# A functional that targets the first level above a chosen energy

## Premises and conventions

Let $H$ be a Hermitian operator on a space of finite dimension $N$, with orthonormal eigenvectors $|n\rangle$ and levels $E_1\le E_2\le\dots\le E_N$, counted with multiplicity. Choose a real energy $\omega$, the *target*, subject to two premises:

1. $\omega$ is not a level, so $\omega-H$ has an inverse.
2. At least one level lies above $\omega$.

Throughout, $i$ is the smallest index with $E_i>\omega$. We seek a functional whose minimum picks out this level and whose evaluation needs no knowledge of the states below it.

For a nonzero trial vector $\psi$ and an operator $Q$, write $\langle Q\rangle=\langle\psi|Q|\psi\rangle/\langle\psi|\psi\rangle$. The mean energy and the variance are

$$E=\langle H\rangle,\qquad \sigma^2=\langle(H-E)^2\rangle,\qquad \sigma\ge0 .$$

The weights $p_n=|\langle n|\psi\rangle|^2/\langle\psi|\psi\rangle$ are non-negative and sum to one, and $\langle f(H)\rangle=\sum_n p_nf(E_n)$ for a function $f$ defined on the levels. Since $\sigma^2$ is proportional to the squared norm of $(H-E)\psi$, it vanishes precisely when $\psi$ is an eigenvector.

## Step 1. Build the functional

A weighted mean is smallest when all the weight sits on its smallest term. Minimising $\langle H\rangle$ therefore gives the ground level. Minimising $\langle(\omega-H)^2\rangle$ gives the level nearest to $\omega$, on whichever side it lies.

> **Predict.** Which function of $E_n$ is smallest at the first level above $\omega$, however close a level below $\omega$ may be?

The function has to tell the two sides apart. Take

$$g_n=\frac{1}{\omega-E_n}.$$

It is positive for levels below the target and negative for levels above it. Among the negative values, the most negative belongs to the smallest distance $E_n-\omega$. Hence $g_n\ge g_i$ for every $n$, with equality precisely when $E_n=E_i$.

The $g_n$ are the eigenvalues of $G=(\omega-H)^{-1}$. The Rayleigh quotient $\langle\phi|G|\phi\rangle/\langle\phi|\phi\rangle$ thus has the minimum we want, but it contains an inverse.

> **Predict.** How should $\phi$ be written in terms of $\psi$ so that the inverse cancels?

Put $\phi=(\omega-H)\psi$. By premise 1 this maps the nonzero vectors one to one onto themselves, so no candidate is lost. The numerator becomes $\langle\psi|(\omega-H)|\psi\rangle$ and the denominator becomes $\langle\psi|(\omega-H)^2|\psi\rangle$, which is positive. We define

$$\Omega(\psi,\omega)=\frac{\langle\omega-H\rangle}{\langle(\omega-H)^2\rangle}=\frac{\langle\phi|G|\phi\rangle}{\langle\phi|\phi\rangle}.\tag{1}$$

Now split $\omega-H=(\omega-E)-(H-E)$. Because $\langle H-E\rangle=0$, the mean of this operator is $\omega-E$, and the cross term drops out of the mean of its square. Therefore

$$\Omega=\frac{\omega-E}{(\omega-E)^2+\sigma^2}.\tag{2}$$

The functional has the dimension of an inverse energy and depends on the trial vector through its mean energy and its variance.

## Step 2. Find the global minimum

> **Predict.** $\Omega$ is a weighted mean of the $g_n$. Are its weights the $p_n$?

They are the weights of $\phi$ instead. Expand (1) in eigenvectors and use $\omega-E_n=(\omega-E_n)^2g_n$ in the numerator:

$$\Omega=\sum_n q_ng_n,\qquad q_n=\frac{p_n(\omega-E_n)^2}{\sum_m p_m(\omega-E_m)^2}.$$

The $q_n$ are non-negative and sum to one, so

$$\Omega-g_i=\sum_n q_n(g_n-g_i)\ge0 .$$

The sum vanishes precisely when $q_n=0$ for every level different from $E_i$. By premise 1, $q_n=0$ is equivalent to $p_n=0$. We have proved

$$\min_\psi\Omega(\psi,\omega)=\frac{1}{\omega-E_i},\tag{3}$$

and the minimisers are the eigenvectors of the level $E_i$. If that level is degenerate, every nonzero vector of its eigenspace is a minimiser. Moving $\omega$ without crossing a level changes the minimum value and leaves the minimisers unchanged.

> **Predict.** Can $\Omega$ have a further local minimum in the full space?

It cannot. The stationary points of the Rayleigh quotient of $G$ are the eigenvectors of $G$, which are those of $H$. Take one of them, $|m\rangle$, with $E_m\ne E_i$, and form $\psi=|m\rangle+\epsilon|i\rangle$. Then $\Omega=(1-q_i)g_m+q_ig_i$, which is below $g_m$ for every $\epsilon\ne0$. Every local minimum in the full space is therefore the global one.

## Step 3. Turn the value into an energy bound

> **Predict.** Suppose a trial vector has $E>\omega$. Must $E$ lie above $E_i$?

It need not. If a level lies below the target, a small admixture of its eigenvector to $|i\rangle$ pulls $E$ below $E_i$ while keeping it above $\omega$.

A bound follows from $\Omega$ itself. For $\Omega\ne0$ define an energy $\lambda$ by $\Omega=1/(\omega-\lambda)$. Equation (2) gives

$$\lambda=\omega-\frac1\Omega=E+\frac{\sigma^2}{E-\omega}.\tag{4}$$

For $E>\omega$ the functional is negative, and (3) reads $0<-\Omega\le1/(E_i-\omega)$. Taking reciprocals of these positive numbers reverses the inequality, so $\lambda-\omega\ge E_i-\omega$:

$$E_i\le E+\frac{\sigma^2}{E-\omega}\qquad(E>\omega).\tag{5}$$

On the negative axis $\omega-1/\Omega$ increases with $\Omega$. Lowering $\Omega$ therefore tightens this upper bound.

## Step 4. Restrict the search to a linear space

Let $M$ linearly independent vectors form the columns of a matrix $X$, and write $\psi=Xc$ with a column $c$ of coefficients. Then

$$\Omega=\frac{c^\dagger Ac}{c^\dagger Bc},\qquad A=X^\dagger(\omega-H)X,\qquad B=X^\dagger(\omega-H)^2X .$$

Both matrices are Hermitian. The matrix $B$ is positive definite, because $c^\dagger Bc$ is the squared norm of $(\omega-H)Xc$. In $B$ the operator is squared in the full space before it is projected.

> **Predict.** What equation makes this quotient stationary?

The derivative with respect to the conjugate coefficients is $(Ac-\Omega Bc)/(c^\dagger Bc)$. Setting it to zero gives the generalised eigenvalue problem

$$Ac=\mu Bc.\tag{6}$$

Since $B$ is positive definite, there are $M$ real roots $\mu_1\le\dots\le\mu_M$, and $\mu_1$ is the minimum of $\Omega$ in the trial space.

To interpret the roots we need two definitions. An *ordinary Ritz value* $\rho$ makes the residual $(H-\rho)Xc$ orthogonal to the columns of $X$. A *harmonic Ritz value* $\lambda$ makes the residual $(H-\lambda)Xc$ orthogonal to the columns of $W=(\omega-H)X$:

$$X^\dagger(\omega-H)(H-\lambda)Xc=0,\qquad c\ne0.\tag{7}$$

> **Predict.** How are the solutions of (7) related to the roots of (6)?

Insert $H-\lambda=(\omega-\lambda)-(\omega-H)$ into (7). The result is $(\omega-\lambda)Ac=Bc$. Here $\lambda\ne\omega$, since $Bc\ne0$, and division gives (6) with $\mu=1/(\omega-\lambda)$. The steps can be reversed for every nonzero root. The harmonic Ritz values are therefore

$$\lambda_k=\omega-\frac{1}{\mu_k}\qquad(\mu_k\ne0),\tag{8}$$

which are the energies (4) of the stationary vectors.

> **Predict.** Can a harmonic Ritz value fall inside the gap between levels that contains $\omega$?

Observe that $B=W^\dagger W$ and $A=W^\dagger GW$. Equation (6) is thus the ordinary Ritz problem of $G$ in the space spanned by the columns of $W$. By the Cauchy interlacing theorem for Hermitian matrices, $\mu_k$ is at least the $k$th lowest eigenvalue of $G$, and no root exceeds the highest one.

The negative eigenvalues of $G$, in ascending order, are $g_i,g_{i+1},\dots,g_N$. A negative $\mu_k$ therefore obeys $g_{i+k-1}\le\mu_k<0$. A positive root requires a level below the target and obeys $0<\mu_k\le g_{i-1}$. Taking reciprocals gives

$$\lambda_k\ge E_{i+k-1}\quad(\mu_k<0),\qquad \lambda_k\le E_{i-1}\quad(\mu_k>0).\tag{9}$$

No harmonic Ritz value lies strictly between $E_{i-1}$ and $E_i$. An ordinary Ritz value can: a one-dimensional space spanned by a mixture of $|i-1\rangle$ and $|i\rangle$ puts it anywhere in that interval.

By (2), a negative root exists precisely when the trial space contains a vector with $E>\omega$, that is, when its highest ordinary Ritz value exceeds $\omega$. Under this condition $\lambda_1$ bounds $E_i$ from above. Enlarging the space cannot raise the minimum $\mu_1$, so it cannot raise $\lambda_1$.

## Step 5. Let the target follow the state

Now hold $\psi$ fixed, with $\sigma>0$, and vary $\omega$. The denominator of (2) is then positive for every real $\omega$. With $x=E-\omega$ we have $\Omega=-x/(x^2+\sigma^2)$.

> **Predict.** This expression vanishes at $x=0$ and as $x\to\infty$. Where is it lowest, and what is its value there?

Add $1/(2\sigma)$ and bring the terms over a common denominator:

$$\Omega+\frac{1}{2\sigma}=\frac{(x-\sigma)^2}{2\sigma(x^2+\sigma^2)}\ge0 .$$

Equality holds at $x=\sigma$. Hence

$$\min_\omega\Omega(\psi,\omega)=\Omega(\psi,E-\sigma)=-\frac{1}{2\sigma}.\tag{10}$$

The right side increases with $\sigma$. With the target tied to the state by $\omega=E-\sigma$, minimising $\Omega$ is the same as minimising the variance. At this target (4) becomes $\lambda=E+\sigma$.

> **Predict.** Does the equivalence survive if $\omega$ is set to $E-\sigma$ and then held fixed while $\psi$ varies?

At fixed $\omega$, differentiation of (2) with respect to $E$ and $\sigma^2$ gives

$$\delta\Omega=\frac{(x^2-\sigma^2)\,\delta E+x\,\delta(\sigma^2)}{(x^2+\sigma^2)^2}.$$

At $x=\sigma$ the coefficient of $\delta E$ vanishes, leaving

$$\delta\Omega=\frac{\delta(\sigma^2)}{4\sigma^3}.\tag{11}$$

A vector that satisfies $\omega=E-\sigma$ is therefore stationary for $\Omega$ precisely when it is stationary for the variance. This holds in any smooth family of trial vectors with $\sigma>0$.

The two minimisations can be alternated in a trial space that contains no eigenvector of $H$. Start from $\psi$, set $\omega=E-\sigma$, and let $\psi'$ minimise $\Omega$ at that target. Applying (10) to both vectors gives

$$-\frac1{2\sigma'}\le\Omega(\psi',\omega)\le\Omega(\psi,\omega)=-\frac1{2\sigma},$$

so $\sigma'\le\sigma$: no cycle raises the variance. The variance vanishes at every eigenvector, however, and does not distinguish one level from another. The selection of $E_i$ in (3) is a property of the problem with a fixed target.

## Step 6. Illustration: the conduction-band minimum of a tight-binding model of Si

### The Hamiltonian

Take a diamond lattice of cubic constant $a$, with orthonormal orbitals $s,p_x,p_y,p_z,s^*$ on each atom and no spin. The on-site energies are $\varepsilon_s,\varepsilon_p,\varepsilon_*$, and two-centre hopping connects nearest neighbours. The bonds from the first atom of the cell are $(a/4)(\xi,\eta,\xi\eta)$ with $\xi,\eta=\pm1$.

For a wave vector $(k_x,0,0)$ put $\theta=k_xa/4$, with $0\le\theta\le\pi/2$. A bond carries the phase $e^{\mathrm i\xi\theta}$, where $\mathrm i$ is the imaginary unit. The hoppings from $s,p_x,s^*$ to $p_y,p_z$ are odd in $\eta$ and cancel in the sum over bonds. With the orbital of the first atom named first, the remaining hoppings are defined as follows:

- $V_{ss}/4$ for $ss$ and $V_{xx}/4$ for $p_xp_x$;
- $\xi V_{sp}/4$ for $sp_x$ and its negative for $p_xs$;
- $\xi V_*/4$ for $s^*p_x$ and its negative for $p_xs^*$;
- zero for $ss^*$, $s^*s$ and $s^*s^*$.

The bond sums $\sum e^{\mathrm i\xi\theta}=4\cos\theta$ and $\sum\xi e^{\mathrm i\xi\theta}=4\mathrm i\sin\theta$ make the block $T$ between the two atoms Hermitian. With $D$ the diagonal matrix of on-site energies, the sums and differences of the two atoms' Bloch states decouple into blocks $D+T$ and $D-T$. We take $H=D+T$ and multiply its $p_x$ basis vector by $-\mathrm i$. In the order $s,p_x,s^*$,

$$H=\begin{pmatrix}\varepsilon_s+V_{ss}\cos\theta&V_{sp}\sin\theta&0\\V_{sp}\sin\theta&\varepsilon_p+V_{xx}\cos\theta&V_*\sin\theta\\0&V_*\sin\theta&\varepsilon_*\end{pmatrix}.$$

We assume $\varepsilon_s=$ −4 eV, $\varepsilon_*=$ 7 eV, $V_{ss}=$ −8 eV and $V_{sp}=$ 6 eV, so the results below belong to the model.

At $\theta=0$ the $p_x$ levels of the two blocks are $\varepsilon_p\pm V_{xx}$. We identify the lower one with the valence-band top and take it as the zero of energy. We identify their splitting with the direct gap of Si, 3.35 eV (compiled value, Tiago 2004). This gives $\varepsilon_p=V_{xx}=$ 1.675 eV.

The middle level $E_2$ of $H$ is the model's conduction band. We fix $V_*$ by placing its minimum along this axis at the fundamental gap, $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021). For $\theta>0$, symmetric elimination of the off-diagonal entries of $H-E_g$ leaves a negative $s$ entry, a positive $s^*$ entry, and the $p_x$ entry $\sin^2\theta\,[F(\theta)-V_*^2]/(\varepsilon_*-E_g)$, where

$$F(\theta)=(\varepsilon_*-E_g)\left[\frac{\varepsilon_p+V_{xx}\cos\theta-E_g}{\sin^2\theta}+\frac{V_{sp}^2}{E_g-\varepsilon_s-V_{ss}\cos\theta}\right].$$

By Sylvester's law of inertia, $E_2-E_g$ has the sign of $F(\theta)-V_*^2$. The required choice is therefore $V_*^2=\min_\theta F$. It gives $V_*=$ 5.824 eV, with the band minimum at $k_x=$ 0.709 in units of $2\pi/a$. At that wave vector the levels are $E_1=$ -10.169 eV, $E_2=$ 1.120 eV and $E_3=$ 10.931 eV.

### The trial space

Keep the $s$ vector and one fixed hybrid of the other two:

$$\psi=t\,|s\rangle+\frac{|p_x\rangle-|s^*\rangle}{\sqrt2}.$$

The matrices $A$ and $B$ are real and of size $2\times2$, so $t$ can be taken real. The first row of (6) gives $t=-(A_{12}-\mu_1B_{12})/(A_{11}-\mu_1B_{11})$. The ordinary Ritz values of this space are -9.202 eV and 1.151 eV. Every target between $E_1$ and $E_2$ lies below the higher one and thus yields a negative root.

We use three targets. The first is −8 eV, which is closer to $E_1$ than to $E_2$. The second is 0.1 eV, inside the band gap. For the third we minimise $\sigma^2$ directly over $t$ near the conduction state, which gives $t=$ 0.4623, and set $\omega=E-\sigma$.

> **Predict.** Which level does the first target select? Which of $E$ and $\lambda_1$ must stay above $E_2$? Which row has the smallest $\sigma$?

Each row follows from (6), with $\lambda_1$ from (8) and $E$ and $\sigma$ evaluated for the minimising vector.

| $\omega$ (eV) | $1/(\omega-E_2)$ (1/eV) | $\mu_1$ (1/eV) | $t$ | $E$ (eV) | $\sigma$ (eV) | $\lambda_1$ (eV) |
|---|---|---|---|---|---|---|
| -8.0000 | -0.1096 | -0.1091 | 0.5359 | 1.0863 | 0.8430 | 1.1645 |
| 0.1000 | -0.9804 | -0.7631 | 0.4640 | 1.1459 | 0.5261 | 1.4105 |
| 0.6206 | -2.0024 | -0.9509 | 0.4623 | 1.1464 | 0.5258 | 1.6723 |

In every row $\mu_1$ lies above the full-space minimum $1/(\omega-E_2)$ and $\lambda_1$ lies above $E_2$, as (3) and (9) require.

The first target selects the conduction state, with weight $p_2=$ 0.994, although $E_1$ is the nearer level. Its mean energy falls below $E_2$, while $\lambda_1$ remains an upper bound.

The third row returns the value of $t$ found by minimising the variance, in agreement with (11), and has the smallest $\sigma$ of the three. Its minimum is $\mu_1=-1/(2\sigma)$, as in (10), and its harmonic Ritz value is $\lambda_1=E+\sigma=$ 1.6723 eV.

The target $\omega$ runs in the figure over most of the interval between $E_1$ and $E_2$, with the Hamiltonian and the trial space held fixed, and $\lambda_1$, $E$ and $E+\sigma$ are plotted for the minimising vector. As the target is lowered, the mean energy drops below $E_2=$ 1.120 eV, whereas $\lambda_1$ approaches that level from above and remains a bound throughout. The curves of $\lambda_1$ and $E+\sigma$ cross at the third target, $\omega=E-\sigma=$ 0.6206 eV.

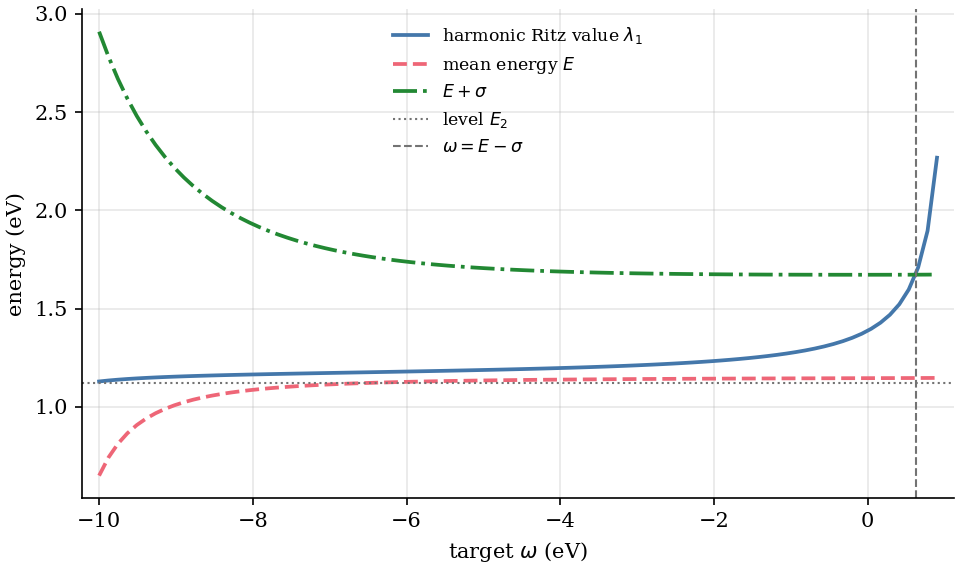

